\textbf{Student.} A ring of three superconducting grains is supposed to hold magnetic flux in its ground state, with no applied field. A current costs magnetic energy, so the state without current should win. What do you assume that makes it lose?

\textbf{Lecturer.} Four premises. First, each grain is a tetragonal crystal with its $c$ axis normal to the plane of the ring, and its pairs are singlets of $d_{x^2-y^2}$ symmetry. For a direction in the plane at an angle $\vartheta$ from the $a$ axis, the gap is
\begin{equation}
\Delta(\vartheta)=\eta\cos2\vartheta,\qquad \eta=|\eta|e^{i\varphi},
\label{gap}
\end{equation}
where $\eta$ is the Ginzburg--Landau order parameter and $|\eta|$ is held fixed. Second, the grain boundaries respect time reversal, have no handedness, and couple the grains weakly: we keep the coupling to first order in each of the two order parameters. Third, a single phase difference describes the whole of each boundary. Fourth, the arms are thick compared with the London penetration depth, and we set the supercurrent density inside the grains to zero along a closed path round the ring.

The ring has self-inductance $L$, and its ground state is the minimum of the free energy, without fluctuations. We use SI units, the pair charge $-2e$ and the flux quantum $\Phi_0=h/2e$.

\textbf{Student.} None of that mentions a Josephson current. Where does it come from?

\textbf{Lecturer.} From the boundary energy. Call the grains on its two sides $L$ and $R$. A common change of both phases must leave the energy unchanged, so the bilinear terms allowed are $\eta_L^*\eta_R$ and its complex conjugate. Time reversal conjugates both order parameters and exchanges these terms, so they have the same real coefficient. The energy is therefore $-K\,\mathrm{Re}(\eta_L^*\eta_R)$ with real $K$. With a vector potential $\mathbf A$, gauge invariance turns this into
\begin{equation}
E=-\frac{\Phi_0}{2\pi}J\cos\gamma,\qquad
\gamma=\varphi_L-\varphi_R-\frac{2\pi}{\Phi_0}\int_L^R\mathbf A\cdot d\mathbf l,
\label{energy}
\end{equation}
where $J=2\pi K|\eta_L||\eta_R|/\Phi_0$. The current from $L$ to $R$ is minus the derivative of $E$ with respect to the line integral of $\mathbf A$:
\begin{equation}
I=J\sin\gamma .
\label{current}
\end{equation}
The critical current is $I_c=|J|$. Time reversal has made $J$ real but has left its sign open. If $J<0$, the energy is lowest at $\gamma=\pi$, and we call the junction negative.

\textbf{Student.} Then you need the dependence of $J$ on the orientation of the grains. Can symmetry supply it?

\textbf{Lecturer.} It supplies the form. Let $\theta_L$ and $\theta_R$ be the angles of the two $a$ axes, both measured counterclockwise from the boundary normal. In a tetragonal grain we may rename the $b$ axis as the $a$ axis. That adds $\pi/2$ to its angle, and by \eqref{gap} the same physical gap is then described by $-\eta$. The energy cannot depend on the naming, so
\begin{equation}
J(\theta_L+\pi/2,\theta_R)=J(\theta_L,\theta_R+\pi/2)=-J(\theta_L,\theta_R).
\label{rename}
\end{equation}
A Fourier component $e^{im\theta}$ changes sign under this shift when $m=\pm2,\pm6,\pm10,\dots$, so these are the harmonics allowed in each angle.

Next, reflect the system in the plane containing the boundary normal and the $c$ axis. Both angles change sign, while each $\eta$ is unchanged because $\cos2\vartheta$ is even. The boundary has no handedness, so $J(-\theta_L,-\theta_R)=J(\theta_L,\theta_R)$. This removes products of a sine with a cosine, and the lowest harmonic is
\begin{equation}
J=C_1\cos2\theta_L\cos2\theta_R+C_2\sin2\theta_L\sin2\theta_R .
\label{harmonic}
\end{equation}

\textbf{Student.} That has two free constants, and you have dropped the higher harmonics. You cannot get a single product of cosines from symmetry.

\textbf{Lecturer.} Correct, that takes a fifth premise: a flat boundary transfers pairs along its normal, and $J$ is proportional to the product of the two angular factors of \eqref{gap} in that direction, with a positive coefficient. The normal lies at $\vartheta=-\theta_L$ in one grain and at $\vartheta=-\theta_R$ in the other. Hence
\begin{equation}
J=I_0\cos2\theta_L\cos2\theta_R,\qquad I_0>0,
\label{SR}
\end{equation}
with $I_0$ proportional to the area of the boundary. This is the Sigrist--Rice coupling. It vanishes when a gap node of either grain points along the normal, and changes sign as the node passes through that direction.

\textbf{Student.} Suppose the boundary zigzags. Each facet has its own normal, so some facets are positive and others negative. Why should any sign survive?

\textbf{Lecturer.} Apply \eqref{SR} to each facet. By the third premise the facets share one $\gamma$, so their values of $J$ add. A facet whose normal is turned by $\alpha$ from the mean normal contributes in proportion to
\begin{equation}
\begin{split}
&\cos2(\theta_L-\alpha)\cos2(\theta_R-\alpha)\\
&\quad=\tfrac12\cos2(\theta_L-\theta_R)
+\tfrac12\cos\bigl[2(\theta_L+\theta_R)-4\alpha\bigr].
\end{split}
\end{equation}
Average over the facets, weighted by area. Without handedness their distribution is even in $\alpha$, so $\langle\sin4\alpha\rangle=0$. With $r=\langle\cos4\alpha\rangle$,
\begin{equation}
J=\frac{I_0}{2}\bigl[\cos2(\theta_L-\theta_R)+r\cos2(\theta_L+\theta_R)\bigr].
\label{facet}
\end{equation}
This is \eqref{harmonic} with $C_1=I_0(1+r)/2$ and $C_2=I_0(1-r)/2$. A flat boundary has $r=1$ and returns \eqref{SR}. We call a boundary maximally faceted when $r=0$, as for $\alpha$ spread uniformly between $-\pi/4$ and $\pi/4$. Then
\begin{equation}
J=\frac{I_0}{2}\cos2(\theta_L-\theta_R).
\label{rough}
\end{equation}
This term survives because it depends on the misorientation of the grains, which is the same at every facet. If the two angles are instead measured in opposite senses, $\theta_R$ changes sign: \eqref{rough} then reads $J=(I_0/2)\cos2(\theta_L+\theta_R)$, and \eqref{SR} keeps its form. We continue to measure both counterclockwise.

\textbf{Student.} I still distrust the sign. By \eqref{rename} I can turn a negative junction into a positive one by renaming an axis. How can that have a physical effect?

\textbf{Lecturer.} For one junction you can. In a ring each grain touches two junctions, so renaming its axes reverses two signs together. Number the junctions $k=1,2,3$. The sign of $J_1J_2J_3$ is unchanged by any renaming, and so is the parity of the number $N$ of negative junctions. We call the ring frustrated when $N$ is odd.

To see the effect, go round the ring counterclockwise, crossing each junction from $L$ to $R$, and count the current $I$ and the flux $\Phi=LI$ as positive in that sense. The Ginzburg--Landau supercurrent is proportional to $\nabla\varphi+2\pi\mathbf A/\Phi_0$, which vanishes on our path inside the grains. The phase therefore changes by $-(2\pi/\Phi_0)\int\mathbf A\cdot d\mathbf l$ along each grain. Across junction $k$ it changes, by \eqref{energy}, by the same kind of integral plus $-\gamma_k$. The integrals together give the flux, and the total change of phase is a multiple of $2\pi$ because $\eta$ is single-valued in each grain. Thus
\begin{equation}
x+\sum_k\gamma_k=0\pmod{2\pi},\qquad x=\frac{2\pi\Phi}{\Phi_0}.
\end{equation}
Now put $\chi_k=\gamma_k$ for a positive junction and $\chi_k=\gamma_k+\pi$ for a negative one. Then $J_k\cos\gamma_k=I_{ck}\cos\chi_k$ for either sign, and the signs move into the constraint:
\begin{equation}
x+\sum_k\chi_k=N\pi\pmod{2\pi}.
\label{constraint}
\end{equation}
Add the magnetic energy $\Phi^2/2L$ to the junction energies, drop a constant, and divide by $(\Phi_0/2\pi)^2/L$. The reduced free energy is
\begin{equation}
u=\frac{x^2}{2}+\sum_k\beta_k(1-\cos\chi_k),\qquad
\beta_k=\frac{2\pi LI_{ck}}{\Phi_0}.
\label{u}
\end{equation}

\textbf{Student.} No term there is negative. So I take $x=0$ and every $\chi_k=0$, and I have the minimum.

\textbf{Lecturer.} For even $N$ you do, and the ground state has no flux. For odd $N$ your choice violates \eqref{constraint}. The ring must then accommodate a phase $\pi$ in its flux, in its junctions, or in both, and each costs energy.

Take $N$ odd from now on, and begin with one weak junction: let $\beta_2$ and $\beta_3$ tend to infinity at fixed $\beta_1=\beta$. A finite energy requires $\chi_2=\chi_3=0$ modulo $2\pi$, so $\chi_1=\pi-x$ and
\begin{equation}
u(x)=\frac{x^2}{2}+\beta(1+\cos x).
\end{equation}
The condition $u'(x)=0$ is
\begin{equation}
x=\beta\sin x,\qquad \beta=\frac{2\pi LI_c}{\Phi_0},
\label{main}
\end{equation}
where $I_c$ is the critical current of the weak junction.

\textbf{Student.} But $x=0$ solves that for every $\beta$.

\textbf{Lecturer.} It does, with curvature $u''(0)=1-\beta$. For $\beta\le1$ and $x>0$ we have $\beta\sin x<x$, so the even function $u$ rises on both sides of the origin, and the ground state has no flux. For $\beta>1$ the origin is a local maximum.

To locate the minimum, write \eqref{main} as $\sin x/x=1/\beta$. The derivative of $\sin x/x$ has the sign of $x\cos x-\sin x$. That expression starts from zero and has derivative $-x\sin x$, so it is negative on $(0,\pi)$. Hence $\sin x/x$ falls monotonically from $1$ to $0$ there, and for $\beta>1$ there is one root $x_0$ in this interval. The energy falls up to $x_0$ and rises from there to $\pi$. For $|x|>\pi$ we have $u>\pi^2/2=u(\pi)$. The ground states are therefore $x=\pm x_0$: two states of opposite spontaneous flux, exchanged by time reversal.

Near the threshold, $\sin x/x=1-x^2/6+O(x^4)$ gives
\begin{equation}
x_0^2=6(\beta-1)+O\bigl((\beta-1)^2\bigr),
\end{equation}
so the flux grows continuously from zero.

\textbf{Student.} You have just shown that $x_0<\pi$. Then the flux is less than half a flux quantum.

\textbf{Lecturer.} Yes, because the junction needs a nonzero phase to carry the current that sustains the flux. That phase is $\delta=\pi-x_0$, and \eqref{main} becomes $\pi-\delta=\beta\sin\delta$. For large $\beta$ the phase $\delta$ is small, and expanding the sine gives
\begin{equation}
(1+\beta)\,\delta=\pi+\frac{\beta\delta^3}{6}+O(\beta\delta^5).
\end{equation}
The first approximation is $\delta=\pi/(1+\beta)$. Inserting it in the cubic term adds $\pi^3/(6\beta^3)$ to $\delta$, to leading order. Since $|\Phi|=\Phi_0(\pi-\delta)/2\pi$,
\begin{equation}
|\Phi|=\frac{\Phi_0}{2}\left[\frac{\beta}{1+\beta}-\frac{\pi^2}{6\beta^3}+O(\beta^{-4})\right].
\label{asym}
\end{equation}
The flux tends to $(\Phi_0/2)\,\beta/(1+\beta)$, and so to $\Phi_0/2$ as $\beta\to\infty$. The limit is independent of the sizes of the couplings: it is fixed by the parity of $N$.

\textbf{Student.} You made two of the junctions infinitely strong. If all three are finite they can share the phase $\pi$. Does the threshold stay at $\beta=1$?

\textbf{Lecturer.} It moves. Let junction 1 be the weakest, and eliminate $\chi_1=\pi-s$ with $s=x+\chi_2+\chi_3$. Half-angle identities turn \eqref{u} into
\begin{equation}
u-2\beta_1=\frac{x^2}{2}+2\beta_2\sin^2\frac{\chi_2}{2}
+2\beta_3\sin^2\frac{\chi_3}{2}-2\beta_1\sin^2\frac{s}{2}.
\label{three}
\end{equation}
Setting the derivatives with respect to $x$, $\chi_2$ and $\chi_3$ to zero gives
\begin{equation}
x=\beta_k\sin\chi_k,\qquad k=1,2,3,
\label{stationary}
\end{equation}
which by \eqref{current} says that each junction carries the current $\Phi/L$. A stationary state with $x=0$ has each $\chi_k$ equal to $0$ or $\pi$, with an odd number at $\pi$. The lowest of these has the weakest junction at $\pi$ and the energy $u=2\beta_1$. The ground state carries flux if some state lies lower.

Try $\chi_2=x/\beta_2$ and $\chi_3=x/\beta_3$ with small $x$. Then $s=\Lambda x$, and
\begin{equation}
u-2\beta_1=\frac{\Lambda}{2}(1-\beta_1\Lambda)\,x^2+O(x^4),\qquad
\Lambda=1+\frac1{\beta_2}+\frac1{\beta_3}.
\end{equation}
So there is spontaneous flux when
\begin{equation}
\beta_1\left(1+\frac1{\beta_2}+\frac1{\beta_3}\right)>1 .
\label{threshold}
\end{equation}

\textbf{Student.} One trial direction makes that sufficient. A distant minimum might still lie lower when it fails.

\textbf{Lecturer.} We can exclude that. Use $|\sin(p+q)|\le|\sin p|+|\sin q|$ and, for $x\ne0$, $|\sin(x/2)|<|x|/2$. Then apply the Cauchy--Schwarz inequality:
\begin{equation}
\begin{split}
\sin^2\frac s2&<\left(\frac{|x|}{2}+\Bigl|\sin\frac{\chi_2}{2}\Bigr|+\Bigl|\sin\frac{\chi_3}{2}\Bigr|\right)^2\\
&\le\Lambda\left(\frac{x^2}{4}+\beta_2\sin^2\frac{\chi_2}{2}+\beta_3\sin^2\frac{\chi_3}{2}\right).
\end{split}
\end{equation}
With \eqref{three} this gives $u-2\beta_1>2(1/\Lambda-\beta_1)\sin^2(s/2)$. If $\beta_1\Lambda\le1$, every state with flux therefore lies above $2\beta_1$, and \eqref{threshold} is necessary as well. It reduces to $\beta>1$ when the other two junctions are infinitely strong. For three equal junctions its left side is $\beta+2$, so that ring holds flux at every $\beta>0$.

\textbf{Student.} And how much flux does the ring hold with three finite junctions?

\textbf{Lecturer.} Take $\beta_1>\pi^2/2$. The state with $x=\pi$ and all $\chi_k=0$ obeys the constraint and has $u=\pi^2/2$, so the ground state has $u\le\pi^2/2$. By \eqref{u} it then has $|x|\le\pi$ and every $\cos\chi_k>0$. Thus \eqref{stationary} gives $\chi_k=\arcsin(x/\beta_k)$ on the principal branch. The left side of \eqref{constraint} is now smaller than $3\pi$ in magnitude, so it equals $\pm\pi$. For the positive flux,
\begin{equation}
x+\sum_k\arcsin\frac{x}{\beta_k}=\pi .
\label{full}
\end{equation}
The left side increases with $x$, so the root is unique. When all $\beta_k$ are large, replacing each arcsine by its argument gives
\begin{equation}
|\Phi|\simeq\frac{\Phi_0}{2}\,\frac{1}{1+1/\beta_1+1/\beta_2+1/\beta_3}.
\label{linear}
\end{equation}
This is the leading term of \eqref{asym} with $1/\beta$ replaced by $\sum_k1/\beta_k$.

\textbf{Student.} All this needs an odd $N$. Show me a tricrystal that has it, whether its boundaries are flat or faceted.

\textbf{Lecturer.} Take a model of a ring round the meeting point of three grains of Nd$_{ 1.85 }$Ce$_{ 0.15 }$CuO$_4$. The pairing symmetry \eqref{gap}, the geometry and the circuit parameters are assumed, so the results are those of the model.

The boundaries are three rays separated by $2\pi/3$. The $a$ axis of grain $k$ points at the angle $2\pi(k-1)/3$ from a fixed direction. Junction $k$ leads from grain $k$ to the next grain counterclockwise, and its mean normal points at $2\pi(k-1)/3+\pi/12$. Modulo $2\pi$, every junction then has $\theta_L=-\pi/12$ and $\theta_R=7\pi/12$, and \eqref{facet} gives
\begin{equation}
J_k=\frac{I_{0k}}{2}\left(\cos\frac{4\pi}{3}+r\cos\pi\right)
=-I_{0k}\left(\frac14+\frac r2\right).
\end{equation}
All three junctions are negative for every $r$ from $0$ to $1$, so $N=3$.

Assume $L=0.1$ nH, $I_{01}=80~\mu$A and $I_{02}=I_{03}=800~\mu$A. With $\Phi_0$ equal to 2.068 × 10⁻¹⁵ Wb, the flat and maximally faceted cases give:

\begin{center}
\begin{tabular}{lcc}
\hline
 & flat, $r=1$ & faceted, $r=0$\\
\hline
$I_{c1}$ in $\mu$A & 60 & 20\\
$\beta=\beta_1$ & 18.2 & 6.08\\
$\beta_2=\beta_3$ & 182 & 60.8\\
$|\Phi|/\Phi_0$, root of \eqref{main} & 0.4739 & 0.4272\\
$|\Phi|/\Phi_0$, leading term of \eqref{asym} & 0.4740 & 0.4293\\
$|\Phi|/\Phi_0$, root of \eqref{full} & 0.4690 & 0.4156\\
$|\Phi|/\Phi_0$, from \eqref{linear} & 0.4691 & 0.4175\\
$|I|$ in $\mu$A, from \eqref{full} & 9.70 & 8.59\\
\hline
\end{tabular}
\end{center}

In both columns $\beta_1>\pi^2/2$, so \eqref{threshold} holds and \eqref{full} gives the ground state. Its flux lies below the root of \eqref{main}, because the two stronger junctions take up part of the phase $\pi$.

The spontaneous flux $|\Phi|/\Phi_0$ is plotted against $\beta_1$ for one weak junction ($\beta_2,\beta_3\to\infty$), for the model ring ($\beta_2=\beta_3=10\,\beta_1$) and for three equal junctions. It sets in at $\beta_1=1$ in the first case and at $\beta_1=0.8$ in the second, is present at every $\beta_1>0$ in the third, and tends to half a flux quantum in all three. The approximation \eqref{linear} for the model ring misses the threshold, but it is close to the full result at the two points, which mark maximally faceted boundaries (left) and flat ones (right).

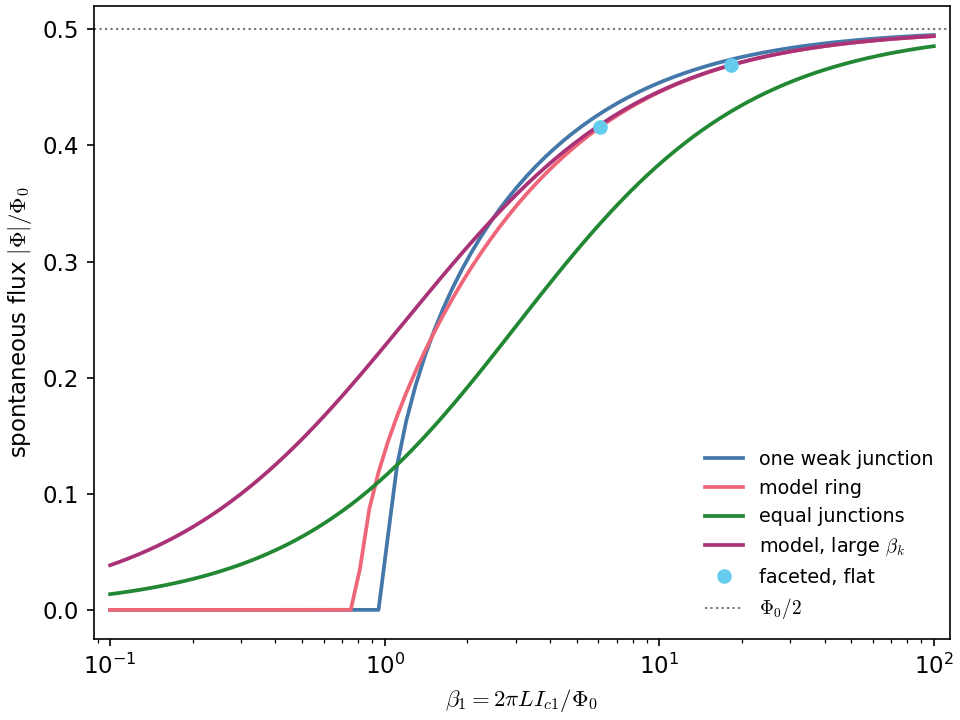

\textbf{Student.} So faceting cuts each critical current to a third, and the flux drops by 11 percent. Would an isotropic gap give flux in the same ring?

\textbf{Lecturer.} No. Replace $\cos2\vartheta$ by $1$ in \eqref{gap}. The fifth premise then makes every facet positive, so $N=0$ and the minimum of \eqref{u} has $\Phi=0$. With the $d_{x^2-y^2}$ gap the same model ring has two ground states, with flux $\pm0.469\,\Phi_0$ for flat boundaries and $\pm0.416\,\Phi_0$ for maximally faceted ones.